## Linear drain-current loss from a damaged channel segment

### Problem

I take a model n-channel transistor of length $L$ = 1 µm and width $W$ = 10 µm. Hot-carrier stress has left trapped electrons in a segment of length $L_d$ = 0.1 µm next to the drain, a fraction $f=L_d/L$ = 0.10 of the channel. The source is grounded. I read the current at a drain voltage $V_d$ = 10 mV and an overdrive $V_{ov}=V_g-V_{t0}$ = 1 V. Here $V_{t0}$ is the threshold voltage of the unstressed device, and the gate voltage $V_g$ is the same before and after stress.

The mobility is $\mu_0$ in the undamaged channel and $\mu_0/(1+aN)$ where the trapped electrons have the areal density $N$. The following parameters are assumed, so all numerical results belong to this model.

| Assumed parameter | Value |
|---|---|
| Oxide thickness $t_{ox}$ | 10 nm |
| Relative permittivity of the oxide $\varepsilon_r$ | 3.9 |
| Undamaged mobility $\mu_0$ | 400 cm²/(V s) |
| Trapped electron density $N$ | 1.0 × 10¹² cm⁻² |
| Scattering coefficient $a$ | 5.0 × 10⁻¹³ cm² |

I want to find:

1. the ratio $I_d/I_{d0}$ of stressed to unstressed current in the limit of small drain voltage;
2. the resistances, the currents and the fractional current loss for these data;
3. the separate effects of number loss and mobility loss, and the effect of spreading the same trapped charge over the whole channel;
4. the loss at overdrives of 0.6 V, 2 V and 3 V;
5. the correction that the finite drain voltage makes to the loss.

### Premises

The coordinate $x$ runs from the source at $0$ to the drain at $L$. The elementary charge $q$ is positive, $Q(x)>0$ is the magnitude of the mobile electron charge per area, and $I_d$ is positive into the drain. I adopt these premises:

- The trapped electrons sit at the oxide–channel interface. Their density $N(x)$ equals $N$ in the damaged segment, is zero elsewhere and does not depend on bias.
- The channel is in strong inversion throughout. Its charge follows the local voltage across the oxide capacitance $C_{ox}=\varepsilon_r\varepsilon_0/t_{ox}$ per area (gradual-channel model), and the depletion charge is fixed.
- The channel potential $V(x)$ is continuous, with $V(0)=0$ and $V(L)=V_d$.
- Current flows by drift, with a mobility independent of the fields. There is no contact resistance and no gate or substrate current.

### 1. The current ratio

The gate induces an electron charge of magnitude $C_{ox}(V_{ov}-V)$ per area, which the mobile and trapped electrons share. Hence

$$Q(x)=C_{ox}\,[V_{ov}-V(x)]-qN(x).$$

In the damaged segment the trapped charge acts as a local threshold shift $\Delta V_t$. I define

$$\Delta V_t=\frac{qN}{C_{ox}},\qquad v=\frac{\Delta V_t}{V_{ov}}=\frac{qN}{C_{ox}V_{ov}}.$$

In the steady state the same current crosses every section of the channel:

$$I_d=W\mu(x)\,Q(x)\,\frac{dV}{dx}.\tag{1}$$

For $v<1$ and $V_d\ll V_{ov}-\Delta V_t$ I drop $V(x)$ from $Q$, which gives the current to first order in $V_d$. The sheet conductance $\sigma=\mu Q$ then takes two values, $\sigma_0$ in the undamaged part and $\sigma_d$ in the damaged part:

$$\sigma_0=\mu_0C_{ox}V_{ov},\qquad \sigma_d=\sigma_0\,\frac{1-v}{1+aN}\equiv\frac{\sigma_0}{r}.$$

The number factor $1-v$ and the mobility factor $1/(1+aN)$ multiply because both enter the same local conductance. Their combined effect is to raise the sheet resistance by the factor $r=(1+aN)/(1-v)$.

I solve Eq. (1) for $dV/dx$ and integrate from source to drain:

$$\frac{V_d}{I_d}=\int_0^L\frac{dx}{W\sigma(x)}=\frac{(1-f)L}{W\sigma_0}+\frac{fL}{W\sigma_d}=R_0\,(1-f+fr),$$

where $R_0=L/(W\sigma_0)$ is the unstressed resistance. The two segments thus add as series resistances. Dividing by $I_{d0}=V_d/R_0$, I obtain

$$\boxed{\frac{I_d}{I_{d0}}=\frac{1}{1-f+f\,\dfrac{1+aN}{1-v}}},\qquad v<1.\tag{2}$$

The integral depends on the length of the segment and not on its position. In this limit the same damage at the source end gives the same current.

### 2. Numbers

The oxide capacitance is $C_{ox}$ = 345 nF/cm², so the undamaged channel holds the mobile charge $C_{ox}V_{ov}$ = 345 nC/cm². The trapped charge is $qN$ = 160 nC/cm². Therefore

$\Delta V_t$ = (160 nC/cm²)/(345 nF/cm²) = 0.464 V,

and $v$ = 0.464. With $aN$ = 0.50, the local resistance factor is $r$ = 2.80.

A mobility in cm²/(V s) times a charge density in C/cm² is a conductance in A/V:

$\sigma_0$ = 400 cm²/(V s) × 345 nC/cm² = 138 µA/V,

$\sigma_d$ = 267 cm²/(V s) × 185 nC/cm² = 49.4 µA/V.

The unstressed resistance is

$R_0$ = 1 µm/(10 µm × 138 µA/V) = 724 Ω.

After stress the undamaged part contributes 652 Ω and the damaged part 203 Ω, in total 854 Ω. To first order in $V_d$ the currents are

$I_{d0}$ = 10 mV/724 Ω = 13.8 µA,

$I_d$ = 10 mV/854 Ω = 11.7 µA.

Their ratio is 0.848, and the loss $\delta=1-I_d/I_{d0}$ is **15.2 %**. The damaged segment occupies 10 % of the length and takes 23.7 % of the drain voltage.

### 3. Number loss, mobility loss and localisation

I write Eq. (2) in terms of the relative excess resistance $D=I_{d0}/I_d-1=f(r-1)$, so that $\delta=D/(1+D)$. Expanding the product in $r$ gives

$$D=f\,\frac{aN+v}{1-v}=f\,aN+f\,\frac{v}{1-v}+f\,aN\,\frac{v}{1-v}.\tag{3}$$

The three terms are the mobility term, 0.0500, the number term, 0.0866, and their cross term, 0.0433. They sum to $D$ = 0.180.

Mobility loss alone would cost 4.76 % of the current, and number loss alone 7.97 %. For these data the sum of the two, 12.7 %, falls short of the full loss of 15.2 %.

Next I spread the same trapped electrons over the whole channel, at the density $fN$. In Eq. (3) this replaces $f$ by $1$, $aN$ by $faN$ and $v$ by $fv$:

$$D_{\rm spread}=f\,\frac{aN+v}{1-fv}.$$

The loss is then 9.18 %. The difference between the two arrangements is

$$D-D_{\rm spread}=\frac{f(1-f)\,v\,(aN+v)}{(1-v)(1-fv)}.$$

It is positive for $0<f<1$, $0<v<1$ and $a\ge0$. In this range a given trapped charge costs more current when it is concentrated in a segment than when it is spread evenly.

### 4. Dependence on overdrive

The overdrive enters Eq. (2) through $v$, with $\Delta V_t$ fixed. For $V_d\to0$ I find:

| $V_{ov}$ (V) | $v$ | $r$ | $\delta$ (%) |
|---|---|---|---|
| 0.6 | 0.773 | 6.62 | 36.0 |
| 1 | 0.464 | 2.80 | 15.2 |
| 2 | 0.232 | 1.95 | 8.70 |
| 3 | 0.155 | 1.77 | 7.19 |

The loss falls monotonically with overdrive, because

$$\frac{dr}{dV_{ov}}=-\frac{(1+aN)\,\Delta V_t}{(V_{ov}-\Delta V_t)^2}<0.$$

As $v\to0$ the number and cross terms of Eq. (3) vanish, and the loss tends to the mobility value $faN/(1+faN)$ = 4.76 %. The same damage therefore gives different percentage losses at different read biases, and a failure criterion stated as a current loss has to specify the overdrive.

Which mechanism dominates the loss at a given read bias? The plot shows $\delta$ against $V_{ov}$ for $V_d\to0$, with $f$ = 0.10, $aN$ = 0.50 and $\Delta V_t$ = 0.464 V held fixed: number loss alone rises steeply as $V_{ov}$ falls towards $\Delta V_t$ and exceeds the constant mobility loss below $V_{ov}=\Delta V_t\,(1+aN)/(aN)$ = 1.39 V. The same charge spread over the whole channel costs less current than the damaged segment at every overdrive, and the gap is widest at low overdrive.

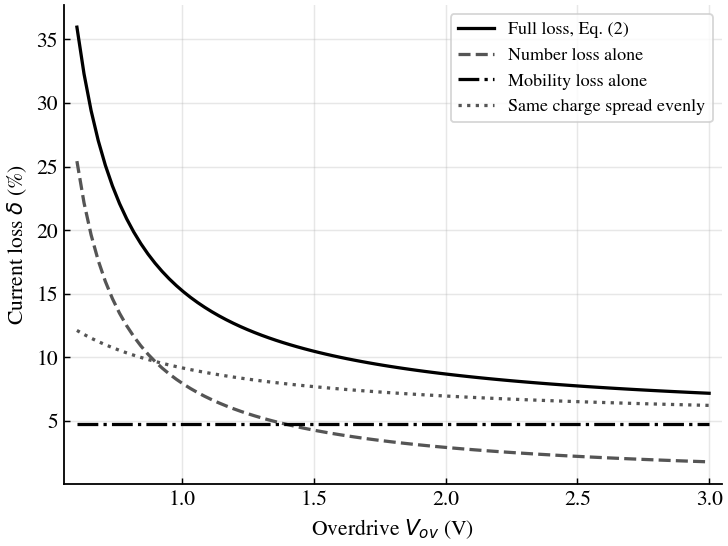

### 5. Finite drain voltage

I now keep $V(x)$ in $Q$. Let $V_m$ be the potential at the boundary between the segments, and define

$$d=\frac{V_d}{V_{ov}},\qquad m=\frac{V_m}{V_{ov}},\qquad j=\frac{I_dR_0}{V_{ov}}.$$

The charge stays positive up to the drain if $d<1-v$, which my data satisfy. Integrating Eq. (1) over each segment gives

$$j\,(1-f)=m-\frac{m^2}{2},$$

$$j\,f\,(1+aN)=(1-v)(d-m)-\frac{d^2-m^2}{2}.$$

With the abbreviations $k=f(1+aN)/(1-f)$, $B=k+1-v$ and $C=(1-v)d-d^2/2$, eliminating $j$ leaves

$$\frac{1+k}{2}\,m^2-Bm+C=0.$$

The left side is positive at $m=0$ and negative at $m=d$, so the root between them is the smaller one:

$$m=\frac{2C}{B+\sqrt{B^2-2(1+k)C}}.$$

The unstressed device has $j_0=d-d^2/2$, and so

$$\frac{I_d}{I_{d0}}=\frac{m-m^2/2}{(1-f)\,(d-d^2/2)}.\tag{4}$$

As $d\to0$, $m/d\to(1-v)/B$ and Eq. (4) reduces to Eq. (2). At $V_d$ = 10 mV I find $V_m$ = 7.61 mV and a current ratio of 0.846. The loss is 15.4 %, which exceeds the linear result of 15.2 % by 0.16 percentage points.